# How do the orbit–orbit, Darwin and spin–spin contact terms follow from the Coulomb–Breit interaction?

The Breit–Pauli Hamiltonian of a molecule contains, for each pair of electrons, an orbit–orbit term and two terms proportional to $\delta(\mathbf r_{12})$: the two-electron Darwin term and the spin–spin contact term. How do I get all three, with their factors and signs, from the Coulomb–Breit interaction?

Also, the two delta terms are supposed to add up to $+\pi\alpha^2\delta(\mathbf r_{12})$ for a singlet pair and to drop out for a triplet pair. When I insert $\mathbf s_1\cdot\mathbf s_2=1/4$, I get the coefficient $-5\pi\alpha^2/3$ instead of zero. What am I missing, and what is left in a triplet state such as $1s2s\;{}^3S$ of Li⁺?

---

## Answer

Your coefficient is right. For a triplet pair it is the *matrix elements* of the delta terms that vanish, because the spatial wave function is zero where the two electrons meet. To obtain the operators, we take the matrix element of the interaction between positive-energy Dirac plane waves, expand it to order $\alpha^2$, and read off the two-component operator that has the same matrix element.

### 1. Premises and conventions

I use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so that $c=1/\alpha$. Plain $\alpha$ is the fine-structure constant, bold $\boldsymbol\alpha$ denotes the Dirac matrices in the standard representation, and $\mathbf s=\boldsymbol\sigma/2$ is the spin. Write $\mathbf r=\mathbf r_{12}=\mathbf r_1-\mathbf r_2$ and $\mathbf n=\mathbf r/r$. Repeated Cartesian indices $a,b$ are summed.

**(i)** The nuclei are fixed. Two electrons interact through the Coulomb interaction plus the frequency-independent Breit interaction,

$$V=\frac1r-\frac12\,\alpha_{1a}W_{ab}\,\alpha_{2b},\qquad W_{ab}=\frac{\delta_{ab}}{r}+\frac{r_ar_b}{r^3},\tag{1}$$

where $\alpha_{1a}$ and $\alpha_{2b}$ are components of $\boldsymbol\alpha_1$ and $\boldsymbol\alpha_2$.

**(ii)** The Hamiltonian is projected onto the positive-energy states of free electrons. The kinetic energy and the nuclear attraction then give one-electron operators, and the two-electron operators come from $V$.

**(iii)** The electron momenta satisfy $\alpha p\ll1$. Terms through order $\alpha^2$ are kept, and they are used in first-order perturbation theory with continuous, antisymmetric nonrelativistic wave functions.

The Fourier transform is $\tilde f(\mathbf q)=\int e^{-i\mathbf q\cdot\mathbf r}f(\mathbf r)\,d^3r$. Between plane waves normalised to delta functions,

$$\langle\mathbf p_1'\mathbf p_2'|f(\mathbf r)|\mathbf p_1\mathbf p_2\rangle=\frac{\delta(\mathbf p_1'+\mathbf p_2'-\mathbf p_1-\mathbf p_2)}{(2\pi)^3}\,\tilde f(\mathbf q),$$

with $\mathbf q=\mathbf p_1'-\mathbf p_1=-(\mathbf p_2'-\mathbf p_2)$. I call the factor that takes the place of $\tilde f$ the amplitude $U$. Three rules lead back from an amplitude to an operator. A constant becomes that constant times $\delta(\mathbf r)$, a factor $\mathbf p_i'$ becomes a momentum operator on the left, and a factor $\mathbf p_i$ becomes a momentum operator on the right.

### 2. The interaction in momentum space

Since $\nabla^2(1/r)=-4\pi\delta(\mathbf r)$, the transform of $1/r$ is $4\pi/q^2$. For the Breit kernel, differentiate $r$ twice:

$$\partial_a\partial_b\,r=\frac{\delta_{ab}-n_an_b}{r},\qquad\text{so}\qquad W_{ab}=\frac{2\delta_{ab}}{r}-\partial_a\partial_b\,r .$$

From $\nabla^2r=2/r$ we have $\nabla^2(\partial_a\partial_b r)=2\,\partial_a\partial_b(1/r)$. As $\partial_a\partial_b r$ decays at infinity, its transform is $8\pi q_aq_b/q^4$. Therefore

$$\frac12\tilde W_{ab}=\frac{4\pi}{q^2}\,T_{ab},\qquad T_{ab}=\delta_{ab}-\frac{q_aq_b}{q^2}.\tag{2}$$

The matrix $T$ projects onto the plane perpendicular to $\mathbf q$. In position space the relation $q_aT_{ab}=0$ reads

$$\partial_aW_{ab}=0.\tag{3}$$

### 3. Charge and current of one electron

The normalised positive-energy solution of the free Dirac equation is obtained by applying to a Pauli spinor the $4\times2$ matrix

$$u(\mathbf p)=\sqrt{\frac{\epsilon+1}{2\epsilon}}\begin{pmatrix}1\\[2pt] \dfrac{\alpha\,\boldsymbol\sigma\cdot\mathbf p}{\epsilon+1}\end{pmatrix}=\begin{pmatrix}1-\alpha^2p^2/8\\[2pt] \alpha\,\boldsymbol\sigma\cdot\mathbf p/2\end{pmatrix}+O(\alpha^3),$$

where $\epsilon=\sqrt{1+\alpha^2p^2}$. The Coulomb term needs $\rho=u^\dagger(\mathbf p')u(\mathbf p)$, and the Breit term needs $\mathbf j=u^\dagger(\mathbf p')\,\boldsymbol\alpha\,u(\mathbf p)$. Both reduce by means of $\sigma_a\sigma_b=\delta_{ab}+i\varepsilon_{abc}\sigma_c$.

For electron 1, with $\mathbf p_1'=\mathbf p_1+\mathbf q$,

$$\rho_1=1-\frac{\alpha^2}{8}\left(p_1^2+p_1'^2\right)+\frac{\alpha^2}{4}\left[\mathbf p_1'\cdot\mathbf p_1+i\boldsymbol\sigma_1\cdot(\mathbf p_1'\times\mathbf p_1)\right].$$

The spin-free terms of order $\alpha^2$ form the square $-\alpha^2(\mathbf p_1'-\mathbf p_1)^2/8$, and $\mathbf p_1'\times\mathbf p_1=\mathbf q\times\mathbf p_1$. Hence

$$\rho_1=1-\frac{\alpha^2q^2}{8}+\frac{i\alpha^2}{2}\,\mathbf s_1\cdot(\mathbf q\times\mathbf p_1).\tag{4}$$

The Dirac matrices connect upper with lower components, so the current begins at order $\alpha$:

$$\mathbf j_1=\frac\alpha2\left[\boldsymbol\sigma_1(\boldsymbol\sigma_1\cdot\mathbf p_1)+(\boldsymbol\sigma_1\cdot\mathbf p_1')\boldsymbol\sigma_1\right]=\alpha\left(\mathbf P_1+i\,\mathbf s_1\times\mathbf q\right),\tag{5}$$

with $\mathbf P_1=(\mathbf p_1+\mathbf p_1')/2$. The next term of $\mathbf j_1$ is of order $\alpha^3$ and enters the product of two currents at order $\alpha^4$. For electron 2, change the label and replace $\mathbf q$ by $-\mathbf q$.

### 4. The amplitude to order $\alpha^2$

By (1) and (2), the amplitude is the following matrix in the space of the two spins:

$$U=\frac{4\pi}{q^2}\left(\rho_1\rho_2-j_{1a}T_{ab}\,j_{2b}\right).$$

Equation (4) gives

$$\rho_1\rho_2=1-\frac{\alpha^2q^2}{4}+\frac{i\alpha^2}{2}\left[\mathbf s_1\cdot(\mathbf q\times\mathbf p_1)-\mathbf s_2\cdot(\mathbf q\times\mathbf p_2)\right].$$

In the product of the currents, $T$ leaves $\mathbf s_i\times\mathbf q$ unchanged and removes any multiple of $\mathbf q$. We may therefore replace $\mathbf P_1=\mathbf p_1'-\mathbf q/2$ by $\mathbf p_1'$ or $\mathbf p_1$, and $\mathbf P_2=\mathbf p_2-\mathbf q/2$ by $\mathbf p_2$. Equation (5) then gives

$$\frac{j_{1a}T_{ab}\,j_{2b}}{\alpha^2}=p_{1a}'T_{ab}\,p_{2b}+i\,\mathbf s_1\cdot(\mathbf q\times\mathbf p_2)-i\,\mathbf s_2\cdot(\mathbf q\times\mathbf p_1)+(\mathbf s_1\times\mathbf q)\cdot(\mathbf s_2\times\mathbf q).$$

Sorted by spin dependence, the amplitude is $U=4\pi/q^2+U_{\rm D}+U_{\rm oo}+U_{\rm ss}+U_{\rm so}$, with

$$\begin{aligned}U_{\rm D}&=-\pi\alpha^2,\\ U_{\rm oo}&=-\frac{4\pi\alpha^2}{q^2}\,p_{1a}'T_{ab}\,p_{2b},\\ U_{\rm ss}&=-\frac{4\pi\alpha^2}{q^2}\,(\mathbf s_1\times\mathbf q)\cdot(\mathbf s_2\times\mathbf q),\\ U_{\rm so}&=\frac{2\pi i\alpha^2}{q^2}\left\{\mathbf s_1\cdot[\mathbf q\times(\mathbf p_1-2\mathbf p_2)]-\mathbf s_2\cdot[\mathbf q\times(\mathbf p_2-2\mathbf p_1)]\right\}.\end{aligned}$$

The last line, linear in the spins, is the two-electron spin–orbit interaction. The other three contain the terms you ask about.

### 5. Back to position space

**Darwin term.** The amplitude $U_{\rm D}$ is constant, so

$$\boxed{H_{\rm D}=-\pi\alpha^2\,\delta(\mathbf r_{12})}\tag{6}$$

It comes from the Coulomb part of (1), and each electron supplies half of it through the term $-\alpha^2q^2/8$ in (4).

**Orbit–orbit term.** By (2), $4\pi T_{ab}/q^2$ is the transform of $W_{ab}/2$. Placing the final momentum on the left and the initial one on the right gives

$$\boxed{H_{\rm oo}=-\frac{\alpha^2}{2}\,p_{1a}\left(\frac{\delta_{ab}}{r}+\frac{r_ar_b}{r^3}\right)p_{2b}}\tag{7}$$

By (3), the contracted commutators $[p_{1a},W_{ab}]$ and $[p_{2b},W_{ab}]$ vanish. Either momentum can thus be moved through $W_{ab}$ without producing a further delta term, and $H_{\rm oo}$ is Hermitian.

**Spin–spin term.** The two spins commute, so the identity for the scalar product of two vector products applies:

$$U_{\rm ss}=-4\pi\alpha^2\,\mathbf s_1\cdot\mathbf s_2+\alpha^2s_{1a}s_{2b}\,\frac{4\pi q_aq_b}{q^2}.$$

The first part becomes $-4\pi\alpha^2\,\mathbf s_1\cdot\mathbf s_2\,\delta(\mathbf r)$. In the second, $4\pi q_aq_b/q^2$ is the transform of $-\partial_a\partial_b(1/r)$, which has a delta term of its own.

To find it, apply $\partial_a\partial_b(1/r)$ to a smooth test function $\varphi$, which gives $\int(n_b/r^2)\,\partial_a\varphi\,d^3r$. Cut out a small sphere around the origin and integrate by parts. The surface term is $-\oint n_an_b\,\varphi\,d\Omega$, and it tends to $-(4\pi/3)\,\delta_{ab}\,\varphi(0)$ as the sphere shrinks. Thus

$$\partial_a\partial_b\frac1r=\mathcal P\,\frac{3n_an_b-\delta_{ab}}{r^3}-\frac{4\pi}{3}\,\delta_{ab}\,\delta(\mathbf r),$$

where $\mathcal P$ prescribes integration outside a sphere whose radius goes to zero. With this convention the spin–spin interaction splits into the dipolar operator

$$H_{\rm dip}=\alpha^2\,\mathcal P\,\frac{\mathbf s_1\cdot\mathbf s_2-3(\mathbf s_1\cdot\mathbf n)(\mathbf s_2\cdot\mathbf n)}{r^3}$$

and a contact operator with the coefficient $-4\pi+4\pi/3$:

$$\boxed{H_{\rm c}=-\frac{8\pi}{3}\,\alpha^2\,\mathbf s_1\cdot\mathbf s_2\,\delta(\mathbf r_{12})}\tag{8}$$

### 6. Singlet and triplet pairs

Adding (6) and (8) gives

$$H_\delta=-\pi\alpha^2\left(1+\frac83\,\mathbf s_1\cdot\mathbf s_2\right)\delta(\mathbf r_{12}).$$

For total pair spin $S$ we have $\mathbf s_1\cdot\mathbf s_2=\tfrac12S(S+1)-\tfrac34$. The coefficients of $\alpha^2\delta(\mathbf r_{12})$ are then:

| Pair | $\mathbf s_1\cdot\mathbf s_2$ | Darwin | Spin–spin contact | Sum |
|---|---|---|---|---|
| Singlet | $-3/4$ | $-\pi$ | $+2\pi$ | $+\pi$ |
| Triplet | $1/4$ | $-\pi$ | $-2\pi/3$ | $-5\pi/3$ |

The operator $H_\delta$ commutes with the pair spin, so it does not connect the two cases. Between spatial functions $\psi'$ and $\psi$, the delta function has the matrix element

$$\langle\psi'|\delta(\mathbf r_{12})|\psi\rangle=\int\psi'^*(\mathbf R,\mathbf R)\,\psi(\mathbf R,\mathbf R)\,d^3R .$$

A triplet spin function is symmetric, so antisymmetry of the whole state requires $\psi(\mathbf r_1,\mathbf r_2)=-\psi(\mathbf r_2,\mathbf r_1)$. Setting $\mathbf r_1=\mathbf r_2$ gives $\psi(\mathbf R,\mathbf R)=0$. The Darwin and contact terms therefore vanish separately for a triplet pair, whatever their coefficients.

Since the triplet coefficient multiplies zero, we may replace it by the singlet one. An antisymmetric many-electron function can be split into singlet and triplet parts with respect to any pair $i,j$, and the same argument holds with the other coordinates fixed. Between antisymmetric states of a molecule, under premises (i) to (iii), it follows that

$$\boxed{H_{\rm c}=-2H_{\rm D},\qquad H_\delta=+\pi\alpha^2\sum_{i<j}\delta(\mathbf r_{ij})}\tag{9}$$

and that the triplet part of each pair contributes nothing to this sum.

### 7. Numerical illustration: Li⁺ $1s2s\;{}^3S$

The spatial factors of the spin–orbit and dipolar operators are tensors of rank 1 and 2. By the Wigner–Eckart theorem their expectation values vanish in a state of zero orbital angular momentum. The delta terms vanish by Section 6, so the two-electron shift of order $\alpha^2$ in this state is $\langle H_{\rm oo}\rangle$.

**Model.** The nuclear charge is $Z$ = 3. I assume hydrogenic orbitals,

$$\phi_{1s}=\sqrt{\frac{Z^3}{\pi}}\,e^{-Zr_1},\qquad\phi_{2s}=\sqrt{\frac{Z^3}{32\pi}}\,(2-Zr_1)\,e^{-Zr_1/2},$$

written here for electron 1, and a trial function with one parameter $\lambda$ for angular correlation:

$$\Psi=\Phi f,\qquad\Phi=\frac{\phi_{1s}(r_1)\phi_{2s}(r_2)-\phi_{2s}(r_1)\phi_{1s}(r_2)}{\sqrt2},\qquad f=1+\lambda g,$$

where $g=\mathbf r_1\cdot\mathbf r_2=r_1r_2\mu$ and $\mu$ is the cosine of the angle between the two position vectors. The function $\Psi$ is antisymmetric and rotationally invariant, as a ${}^3S$ state requires. The numbers below belong to this model.

**Delta terms.** In $\langle\Phi|\delta(\mathbf r_{12})|\Phi\rangle$ the direct and exchange integrals both equal

$$J=\int\phi_{1s}^2\phi_{2s}^2\,d^3r_1=\frac{Z^3}{81\pi},$$

which is 0.106 in atomic units. They cancel in the triplet, and the factor $f$ preserves the zero at coalescence. In the singlet combination of the same two orbitals they add, and (9) gives $2\pi\alpha^2J$, or 7.79 cm⁻¹.

The spatial wave function is plotted against $r_1$ for the triplet $\Phi$ and for the singlet combination of the same orbitals, with $Z$ = 3 and electron 2 held at $r_2=1/Z$. If electron 1 moves outward along the ray through electron 2, the two meet at $r_1=r_2$. There the singlet function is nonzero, while the triplet function passes through zero and so gives the delta terms nothing to act on.

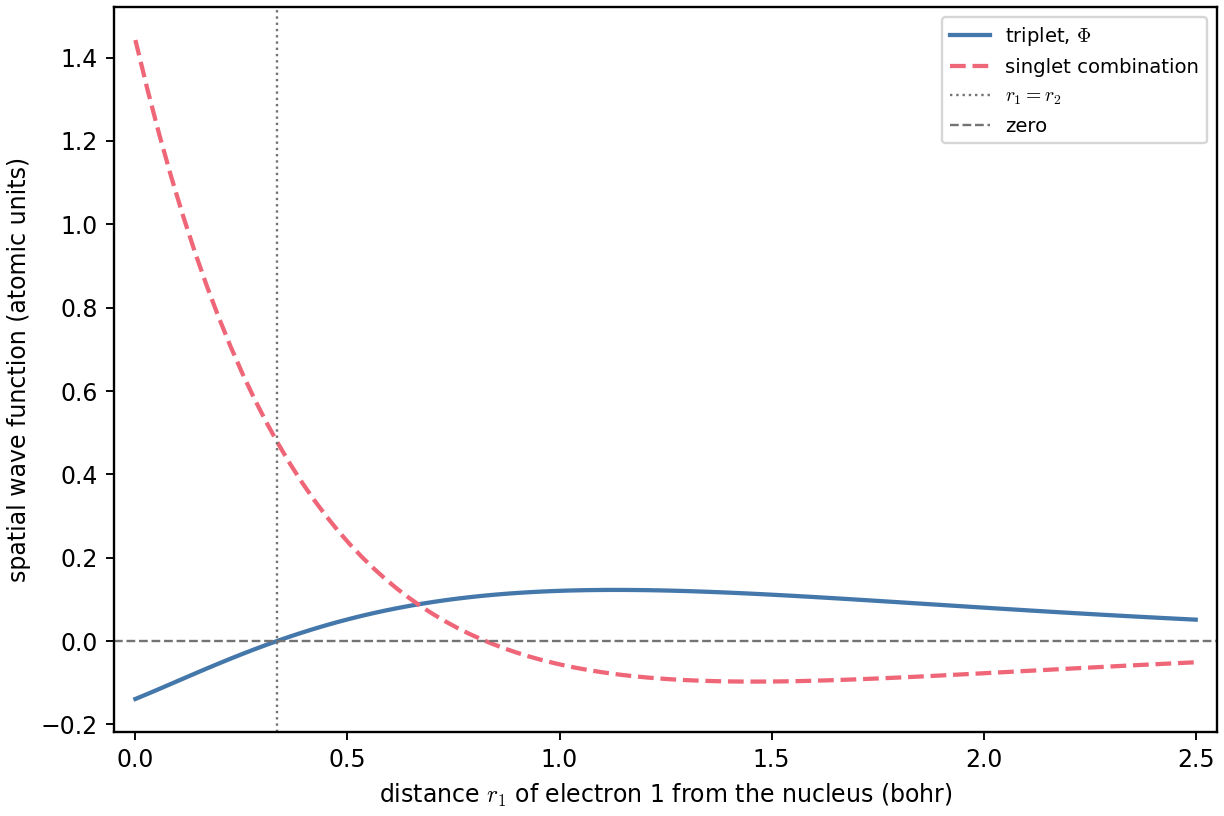

**Orbit–orbit term.** For real $\Psi$, equation (3) and an integration by parts give two equal forms:

$$\langle\Psi|H_{\rm oo}|\Psi\rangle=-\frac{\alpha^2}{2}\int W_{ab}\,\partial_{1a}\Psi\,\partial_{2b}\Psi=\frac{\alpha^2}{2}\int W_{ab}\,\Psi\,\partial_{1a}\partial_{2b}\Psi ,$$

with integration over both positions. Their average is

$$\langle\Psi|H_{\rm oo}|\Psi\rangle=\frac{\alpha^2}{4}\int W_{ab}D_{ab}[\Psi],\qquad D_{ab}[\Psi]=\Psi\,\partial_{1a}\partial_{2b}\Psi-\partial_{1a}\Psi\,\partial_{2b}\Psi .$$

The product rule gives $D_{ab}[\Phi f]=f^2D_{ab}[\Phi]+\Phi^2D_{ab}[f]$, where

$$D_{ab}[\Phi]=\tfrac12\,w(r_1)w(r_2)\,\hat r_{1a}\hat r_{2b},\qquad D_{ab}[f]=\lambda f\,\delta_{ab}-\lambda^2r_{2a}r_{1b},$$

$$w(r_1)=\phi_{1s}\frac{d\phi_{2s}}{dr_1}-\phi_{2s}\frac{d\phi_{1s}}{dr_1}=-\frac{Z^5r_1}{8\sqrt2\,\pi}\,e^{-3Zr_1/2}.$$

The required contractions of the kernel are $W_{aa}=4/r$ and

$$k=\hat r_{1a}W_{ab}\,\hat r_{2b}=\frac\mu r+\frac{(r_1-r_2\mu)(r_1\mu-r_2)}{r^3}.$$

Let $x$ be the smaller and $y$ the larger of $r_1,r_2$. The substitution $r^2=x^2+y^2-2xy\mu$ turns each angular mean $\tfrac12\int_{-1}^1d\mu$ into an integral of powers of $r$ from $y-x$ to $y+x$, with these results:

| $m$ | Mean of $\mu^m/r$ | Mean of $\mu^mk$ |
|---|---|---|
| 0 | $\dfrac1y$ | $0$ |
| 1 | $\dfrac{x}{3y^2}$ | $\dfrac{2}{3y}-\dfrac{2x^2}{15y^3}$ |
| 2 | $\dfrac1{3y}+\dfrac{2x^2}{15y^3}$ | $\dfrac{4x}{15y^2}-\dfrac{4x^3}{35y^4}$ |

Define

$$C_m=\int\Phi^2\,\frac{g^m}{r},\qquad K_m=\frac12\int w(r_1)w(r_2)\,g^mk,\qquad G=\int\Phi^2g^2,\qquad Q=\frac12\int\Phi^2(r_1^2+r_2^2).$$

The norm of $\Psi$ squared is $1+\lambda^2G$, because $\mu$ has zero mean. The zero mean of $k$ removes both $K_0$ and the term $-\lambda^2r_1r_2k\,\Phi^2$. What remains is

$$\langle H_{\rm oo}\rangle=\alpha^2\,\frac{\lambda\,(C_0+K_1/2)+\lambda^2(C_1+K_2/4)}{1+\lambda^2G}.\tag{10}$$

At $\lambda=0$ this is zero, so in the model the whole shift is due to angular correlation.

**Fixing $\lambda$.** Without the electron repulsion, $\Phi$ is an eigenfunction of the nonrelativistic Hamiltonian with energy $-5Z^2/8$. After an integration by parts, the factor $f$ adds $\tfrac12\int\Phi^2(|\nabla_1f|^2+|\nabla_2f|^2)=\lambda^2Q$ to the numerator of the energy. With the repulsion included,

$$E(\lambda)=-\frac{5Z^2}{8}+\frac{C_0+2\lambda C_1+\lambda^2(C_2+Q)}{1+\lambda^2G}.$$

The derivative has the sign of $C_1+\lambda\Delta-\lambda^2GC_1$, where $\Delta=C_2+Q-GC_0$. Since $C_1$ and $G$ are positive, the minimum is at the smaller root,

$$\lambda=\frac{\Delta-\sqrt{\Delta^2+4GC_1^2}}{2GC_1}.$$

**Values.** After the angular mean is taken, the measure is $32\pi^2x^2y^2\,dx\,dy$ on $0<x<y$. With $x=ty$, the integrals over $y$ have the form $\int_0^\infty y^ne^{-\kappa y}dy=n!/\kappa^{n+1}$, which leaves one integral over $0<t<1$. In atomic units:

| $C_0$ | $C_1$ | $C_2$ | $G$ | $Q$ | $K_1$ | $K_2$ |
|---|---|---|---|---|---|---|
| 0.5638 | 0.04840 | 0.2115 | 0.4820 | 2.500 | 0.3073 | 0.07153 |

The minimum lies at $\lambda$ = −0.0198, and it lowers the nonrelativistic energy from -5.0612 to -5.0622 hartree. For this model of Li⁺ $1s2s\;{}^3S$, the Darwin and spin–spin contact shifts are each zero, and (10) gives $\langle H_{\rm oo}\rangle/\alpha^2$ = −0.0142 in atomic units. The orbit–orbit term thus shifts the level by −7.56 × 10⁻⁷ hartree, or **−0.166 cm⁻¹**.